# Appendix A. The pseudo-Brewster angle of an absorbing medium: a wrong derivation and its repair

The pseudo-Brewster angle $\theta_B$ is the angle of incidence at which the reflectance $R_p$ for p-polarised light is least. The derivation in Section A.2 is **wrong**: it identifies this minimum with the minimum of $|r_p/r_s|$ and with the ellipsometric phase $\Delta=90^\circ$. The correct condition is Eq. (8).

## A.1 Premises

A monochromatic plane wave with time dependence $e^{-i\omega t}$ falls from vacuum, at an angle $\theta$ to the normal, on a flat, homogeneous, isotropic, non-magnetic half-space. The relative permittivity is $\varepsilon=\varepsilon_1+i\varepsilon_2$, with $\varepsilon_2>0$ and $|\varepsilon-1|>1$. Define

$$u=\sin^2\theta,\qquad c=\cos\theta,\qquad w=\sqrt{\varepsilon-u}=|w|e^{i\varphi},$$

where $0<\varphi<\pi/2$, so that the transmitted wave decays. The Fresnel coefficients are taken as

$$r_p=\frac{\varepsilon c-w}{\varepsilon c+w},\qquad r_s=\frac{c-w}{c+w},\tag{1}$$

with $R_p=|r_p|^2$ and $R_s=|r_s|^2$. Their ratio is written $\rho=r_p/r_s=\tan\Psi\,e^{-i\Delta}$. Multiplying out and cancelling a factor $\varepsilon-1$ gives

$$\rho=\frac{1-z}{1+z}=\frac{1-|z|^2-2i|z|\sin\varphi}{|1+z|^2},\qquad z=\frac{cw}{u}.\tag{2}$$

Thus $\Delta$ runs from $180^\circ$ at normal incidence to $0$ at grazing incidence, and it equals $90^\circ$ where $|z|=1$.

The setting is germanium at 633 nm. The photon energy, 1.96 eV, exceeds the direct gap of 0.8 eV (room temperature; compiled value, Waroquiers 2013), so the medium is treated as absorbing. We represent it by a model semiconductor with the assumed permittivity $\varepsilon=30+8\,i$. The angles and reflectances below belong to the model and are not data for germanium.

## A.2 The wrong attempt

Write $R_p=R_s|\rho|^2$ and put $z=e^{L+i\varphi}$. Equation (2) becomes

$$|\rho|^2=\frac{\cosh L-\cos\varphi}{\cosh L+\cos\varphi}.\tag{3}$$

The faulty argument treats $R_s$ and $\varphi$ as constants across the dip in $R_p$. The minimum of $R_p$ is then the minimum of $|\rho|$, and by Eq. (3) this lies at $L=0$, where $\Delta=90^\circ$. With $\theta_\rho$ for the angle of least $|\rho|$ and $\theta_\Delta$ for the angle at which $\Delta=90^\circ$, the claim is

$$\theta_B=\theta_\rho=\theta_\Delta.\qquad\textbf{(wrong)}\tag{W}$$

The condition $|z|=1$ reads

$$(1-u)\,|\varepsilon-u|=u^2,\tag{4}$$

and on squaring the quartic terms cancel:

$$\left(|\varepsilon|^2-2\varepsilon_1u\right)(1-u)^2+u^2-2u^3=0.$$

For the model, the root between 0 and 1 gives the **wrong answer** $\theta_B=79.8311^\circ$.

## A.3 The symptom

The transparent limit does not reveal the error. For real $\varepsilon>2$, Eq. (4) reduces to $u=\varepsilon/(1+\varepsilon)$, which is Brewster's law $\tan^2\theta=\varepsilon$.

The error shows when Eq. (1) is evaluated at the claimed minimum and on either side of it:

| Angle | $R_p$ |
|---|---|
| $\theta_\Delta-0.01^\circ$ | 0.003989450 |
| $\theta_\Delta$ | 0.003989725 |
| $\theta_\Delta+0.01^\circ$ | 0.003990472 |

The reflectance rises through the three angles. The first entry is below the supposed least value, so $\theta_\Delta$ is not the angle of minimum $R_p$.

## A.4 The faulty line

Equations (1)–(4) are correct, with Eq. (4) as the equation for $\theta_\Delta$. The fault is line (W), each of whose two equalities discards one term of

$$\frac{d\ln R_p}{du}=\frac{d\ln R_s}{du}+\frac{d\ln|\rho|^2}{du}.$$

Let a prime denote $d/du$, so that $c'=-1/(2c)$ and $w'=-1/(2w)$. For any ratio $r=(A-B)/(A+B)$,

$$\frac{r'}{r}=\frac{2(A'B-AB')}{A^2-B^2}.\tag{5}$$

With $A=c$ and $B=w$ this gives $r_s'/r_s=1/(cw)$, and therefore

$$\frac{d\ln R_s}{du}=\frac{2\cos\varphi}{c|w|}>0.$$

Where $|\rho|$ is stationary, $R_p$ is consequently already rising. This refutes the first equality in (W).

The second equality ignores the variation of $\varphi$, which is $\varphi'=\operatorname{Im}(w'/w)=\sin\varphi\cos\varphi/|w|^2$. At $L=0$, Eq. (3) gives $\partial\ln|\rho|^2/\partial L=0$ and $\partial\ln|\rho|^2/\partial\varphi=2/\sin\varphi$. Hence $d\ln|\rho|^2/du=2\cos\varphi/|w|^2>0$ at $\theta_\Delta$, and $|\rho|$ is not stationary there.

Adding the two terms and using $c|w|=u$ yields

$$\left.\frac{d\ln R_p}{du}\right|_{\theta_\Delta}=\frac{2\cos\varphi}{u}+\frac{2(1-u)\cos\varphi}{u^2}=\frac{2\cos\varphi}{u^2}>0.\tag{6}$$

In the model this slope is 2.11, where a minimum requires zero. The variation of $R_s$ supplies 2.05 of it and the variation of $\varphi$ supplies 0.0658.

## A.5 The mended derivation

We differentiate $r_p$ itself. Put $A=\varepsilon c$ and $B=w$ in Eq. (5), and use

$$c^2-w^2=1-\varepsilon,\qquad \varepsilon^2c^2-w^2=\varepsilon(\varepsilon-1)\left(1-u-\frac{u}{\varepsilon}\right).$$

The result is

$$\frac{r_p'}{r_p}=-\frac{1}{cQ},\qquad Q=w\left(1-u-\frac{u}{\varepsilon}\right).\tag{7}$$

For $0<u<1$ the bracket in $Q$ has the positive imaginary part $u\varepsilon_2/|\varepsilon|^2$, so neither $Q$ nor $r_p$ vanishes. Then

$$\frac{d\ln R_p}{du}=-\frac{2\operatorname{Re}Q}{c|Q|^2},$$

and a stationary point requires $\operatorname{Re}Q=0$. This implies $\operatorname{Im}Q^2=0$, a condition free of square roots. Expansion gives

$$Q^2=\varepsilon(1-u)^2-u(1-u)(3-u)+\frac{3u^2-2u^3}{\varepsilon}-\frac{u^3}{\varepsilon^2}.$$

Since $\operatorname{Im}\varepsilon^{-1}=-\varepsilon_2/|\varepsilon|^2$ and $\operatorname{Im}\varepsilon^{-2}=-2\varepsilon_1\varepsilon_2/|\varepsilon|^4$, we have $\operatorname{Im}Q^2=\varepsilon_2F(u)/|\varepsilon|^2$ with a cubic $F$. The pseudo-Brewster angle therefore satisfies

$$\boxed{F(u)=|\varepsilon|^2(1-u)^2-3u^2+2u^3\left(1+\frac{\varepsilon_1}{|\varepsilon|^2}\right)=0.}\tag{8}$$

**Choice of root.** At $u=0$ we have $Q=w$, so $R_p$ starts with a negative slope. It starts below 1 and reaches 1 at $u=1$, so it has an interior minimum. With $t=1/u$,

$$t^3F(1/t)=|\varepsilon|^2t(t-1)^2-3t+2+\frac{2\varepsilon_1}{|\varepsilon|^2}.$$

This function is convex for $t\ge1$, its second derivative being $|\varepsilon|^2(6t-4)$. At $t=1$ it equals $(1-|\varepsilon-1|^2)/|\varepsilon|^2$, which is negative by premise, and it grows without bound as $t\to\infty$. Hence $F$ has a single root in $0<u<1$, and that root is the minimum of $R_p$.

The slope of $R_p$ is thus negative below $\theta_B$ and positive above it. By Section A.4, both $\theta_\rho$ and $\theta_\Delta$ exceed $\theta_B$ for every permittivity that meets the premises.

**Transparent limit.** As $\varepsilon_2\to0$ with $\varepsilon_1>2$, the cubic factorises:

$$F=\left(1-u-\frac{u}{\varepsilon}\right)\left[\varepsilon^2(1-u)+\varepsilon u-2u^2\right].$$

The square bracket is concave in $u$ and positive at both ends of the interval, so it has no zero there. The first factor gives $\tan^2\theta_B=\varepsilon$. At this angle $r_p$ and $\rho$ vanish together, which is why line (W) passes the transparent test.

## A.6 Size of the error

For the model, $\theta_B$ follows from Eq. (8) and $\theta_\Delta$ from Eq. (4). The angle $\theta_\rho$ solves $\operatorname{Re}(1/Q+1/w)=0$, because $\rho'/\rho=-1/(cQ)-1/(cw)$.

| Condition | Angle (degrees) | Excess over $\theta_B$ (degrees) | $\Delta$ (degrees) |
|---|---|---|---|
| Least $R_p$ (correct) | 79.8203 | 0 | 90.479 |
| Least $\lvert r_p/r_s\rvert$ | 79.8308 | 0.0105 | 90.015 |
| $\Delta=90^\circ$ | 79.8311 | 0.0108 | 90 |

At $\theta_\Delta$ the reflectance exceeds its minimum, 0.00399, by a fraction 6.9 × 10⁻⁵ of that value.

To find how the error scales, write $\varepsilon=|\varepsilon|e^{i\gamma}$ and let $|\varepsilon|\to\infty$ at fixed $\gamma$. Both conditions then make $1-u$ of order $1/|\varepsilon|$. Equation (8) becomes $|\varepsilon|^2(1-u)^2=1-2\cos\gamma/|\varepsilon|+O(|\varepsilon|^{-2})$, while in Eq. (4) $|\varepsilon-u|=|\varepsilon|-\cos\gamma+O(|\varepsilon|^{-1})$ and $u^{-2}=1+2/|\varepsilon|+O(|\varepsilon|^{-2})$. Up to terms of order $1/|\varepsilon|$,

$$\sec^2\theta_B=|\varepsilon|+\cos\gamma,\qquad \sec^2\theta_\Delta=|\varepsilon|+2-\cos\gamma.$$

To leading order $d\sec^2\theta/d\theta=2|\varepsilon|^{3/2}$, so in radians

$$\theta_\Delta-\theta_B\simeq\frac{1-\cos\gamma}{|\varepsilon|^{3/2}}.\tag{9}$$

For the model, Eq. (9) gives $0.0112^\circ$, against $0.0108^\circ$ from the two cubics. The leading-order error grows with the phase of $\varepsilon$ and falls with its modulus. For a second assumed model with $\varepsilon=2+4\,i$, the two cubics give $\theta_B=63.49^\circ$ and $\theta_\Delta=65.91^\circ$, an error of $2.42^\circ$.

The expansion that leads to Eq. (9) assumes a large modulus, so the figure compares it with the exact $\theta_\Delta-\theta_B$ from the two cubics as $|\varepsilon|$ varies, with the phase held at $\gamma=14.9^\circ$ (first model) or $\gamma=63.4^\circ$ (second model). At both phases Eq. (9) overestimates the error at small modulus, and the exact curve approaches its $|\varepsilon|^{-3/2}$ line as the modulus grows. The vertical lines mark the moduli of the two models: the second has the larger error both because its modulus is smaller and because its phase is larger.

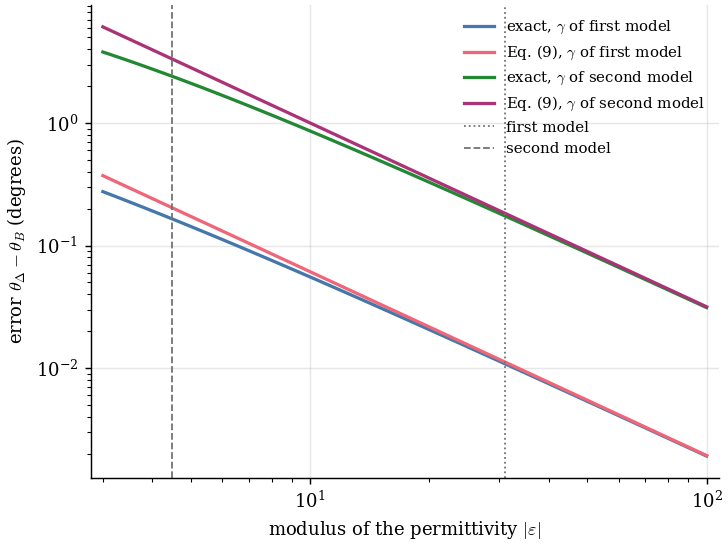

The slip also biases a permittivity inferred from the angle of least $R_p$. At known $\gamma$, solving Eq. (4) for the modulus gives

$$|\varepsilon|=u\cos\gamma+\sqrt{\frac{u^4}{(1-u)^2}-u^2\sin^2\gamma}.$$

Inserting $u=\sin^2\theta_B$ of the first model returns $|\varepsilon|=30.981$ in place of $31.048$, which is too low by 0.22 %.